\textbf{Lecturer:} Here is the problem. An n-channel MOSFET has a lightly doped p-type silicon body with $N_A=10^{14}\ \mathrm{cm^{-3}}$ at $T=300$ K. The channel has width $W=0.2$ mm and length $L=0.1$ mm. The source is tied to the body, so $V_S=0$, and $V_G=1.5$ V and $V_D=1$ V are measured from the body. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). Four model parameters are assumed: intrinsic density $n_i=10^{10}\ \mathrm{cm^{-3}}$, gate capacitance per area $C_{ox}=0.003\ \mathrm{F\,m^{-2}}$, electron mobility $\mu=600\ \mathrm{cm^2\,V^{-1}s^{-1}}$ and flat-band voltage $V_{FB}=-0.5$ V. Find the drain current $I_D$, positive into the drain.

\textbf{Student:} Pao and Sah need a double integral. Must I do that?

\textbf{Lecturer:} One of the two integrations can be done in closed form. Let $x$ point into the body, $\psi$ be the potential relative to the body, $E=-d\psi/dx$, and $V$ the electron quasi-Fermi potential, constant in $x$. Holes stay in equilibrium with the body. With Boltzmann statistics and $\phi_t=k_BT/q=25.85$ mV,
\begin{equation}
n=n_b e^{\psi/\phi_t},\qquad n_b=\frac{n_i^2}{N_A}e^{-V/\phi_t},
\end{equation}
\begin{equation}
\rho=-q\left[N_A\left(1-e^{-\psi/\phi_t}\right)+n\right].
\end{equation}
In the gradual-channel approximation Poisson's equation is $dE/dx=\rho/\varepsilon$, where $\varepsilon$ is the permittivity of silicon. Hence $E\,dE/d\psi=-\rho/\varepsilon$. The model sets $E=0$ at $\psi=0$, which gives
\begin{equation}
E^2=\frac{2qN_A\phi_t}{\varepsilon}\left[e^{-\psi/\phi_t}+\frac{\psi}{\phi_t}-1+\frac{n_b}{N_A}\left(e^{\psi/\phi_t}-1\right)\right].
\end{equation}

\textbf{Student:} And how does that remove an integral?

\textbf{Lecturer:} Differentiate with respect to $V$ at fixed $\psi$. Only $n_b$ depends on $V$, so
\begin{equation}
-\varepsilon\frac{\partial E}{\partial V}=\frac{q(n-n_b)}{E}.
\end{equation}

\textbf{Student:} You have $n-n_b$ there. I expected $n$.

\textbf{Lecturer:} The $n_b$ comes from the lower limit $\psi=0$. Our convention is that the channel charge counts electrons in excess of $n_b$. Its magnitude per area is then, with $dx=-d\psi/E$ and surface potential $\psi_s(V)$,
\begin{equation}
Q=\int_0^{\psi_s}\frac{q(n-n_b)}{E}\,d\psi=-\varepsilon\int_0^{\psi_s}\frac{\partial E}{\partial V}\,d\psi .
\end{equation}
For constant mobility and no generation or recombination, $I_D=\mu WQ\,dV/dy$ is the same at every position $y$ along the channel, so
\begin{equation}
I_D=\mu\frac{W}{L}\int_{V_S}^{V_D}Q\,dV .
\end{equation}

\textbf{Student:} Then just pull the derivative out of the integral over $\psi$.

\textbf{Lecturer:} Not for free, because the upper limit moves with $V$. Leibniz's rule gives
\begin{equation}
Q=-\varepsilon\frac{d}{dV}\int_0^{\psi_s}E\,d\psi+\varepsilon E(\psi_s,V)\frac{d\psi_s}{dV}.
\end{equation}
Gauss's law at the interface supplies the last field:
\begin{equation}
\varepsilon E(\psi_s,V)=C_{ox}(V_G-V_{FB}-\psi_s).
\end{equation}
Write $\psi_0$ and $\psi_L$ for $\psi_s$ at source and drain. Integrating over $V$,
\begin{equation}
I_D=\mu\frac{W}{L}\,(J_1+J_2),
\end{equation}
\begin{equation}
J_1=C_{ox}\left[(V_G-V_{FB})(\psi_L-\psi_0)-\frac{\psi_L^2-\psi_0^2}{2}\right],
\end{equation}
\begin{equation}
J_2=\varepsilon\left[\int_0^{\psi_0}E(\psi,V_S)\,d\psi-\int_0^{\psi_L}E(\psi,V_D)\,d\psi\right].
\end{equation}

\textbf{Student:} Now numbers. I take $\psi_L=\psi_0+V_D$.

\textbf{Lecturer:} Test that against Gauss's law. At $\psi_0+V_D$ the term with $n_b e^{\psi/\phi_t}$ equals its source value, while the rest of the bracket in $E^2$ has grown. The body then asks for more field than at the source, but the gate side offers less. The solution lies lower. Solving Gauss's law numerically at each end gives
\begin{equation}
\psi_0=0.7851\ \mathrm{V},\qquad \psi_L=1.711\ \mathrm{V}.
\end{equation}

\textbf{Student:} So the difference is 0.926 V. The gate part is
\begin{equation}
J_1=2.088\ \mathrm{mJ\,m^{-2}},
\end{equation}
since $\mathrm{F\,V^2=J}$. With so few acceptors, may I drop $J_2$?

\textbf{Lecturer:} Compute it first. The source and drain terms, each including $\varepsilon$, are 0.203 and 0.118 $\mathrm{mJ\,m^{-2}}$, so
\begin{equation}
J_2=0.0846\ \mathrm{mJ\,m^{-2}}.
\end{equation}
It is positive, and dropping it would lower the current by 3.9 percent.

Keeping $J_2$ gives a larger current than $J_1$ alone at every nonzero drain voltage in the plot, which shows $I_D$ against $V_D$ at fixed $V_G=1.5$ V and $V_S=0$, with the other data unchanged. Both curves rise and then level off, and the gap between them remains on the plateau.

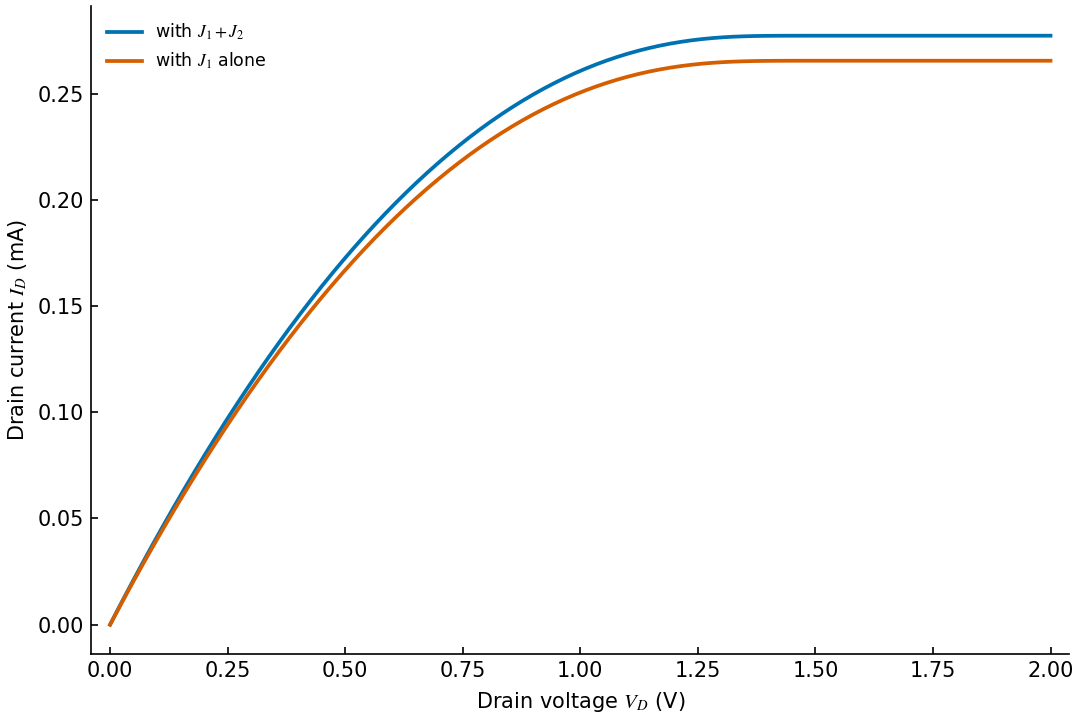

\textbf{Student:} Then I keep it. The units are $\mathrm{(m^2\,V^{-1}s^{-1})(J\,m^{-2})=A}$, and
\begin{equation}
I_D=\mu\frac{W}{L}(J_1+J_2)=0.261\ \mathrm{mA}.
\end{equation}
But does the double integral agree?

\textbf{Lecturer:} Evaluated numerically with the same $E$ and the same $n-n_b$, it gives 0.261 mA.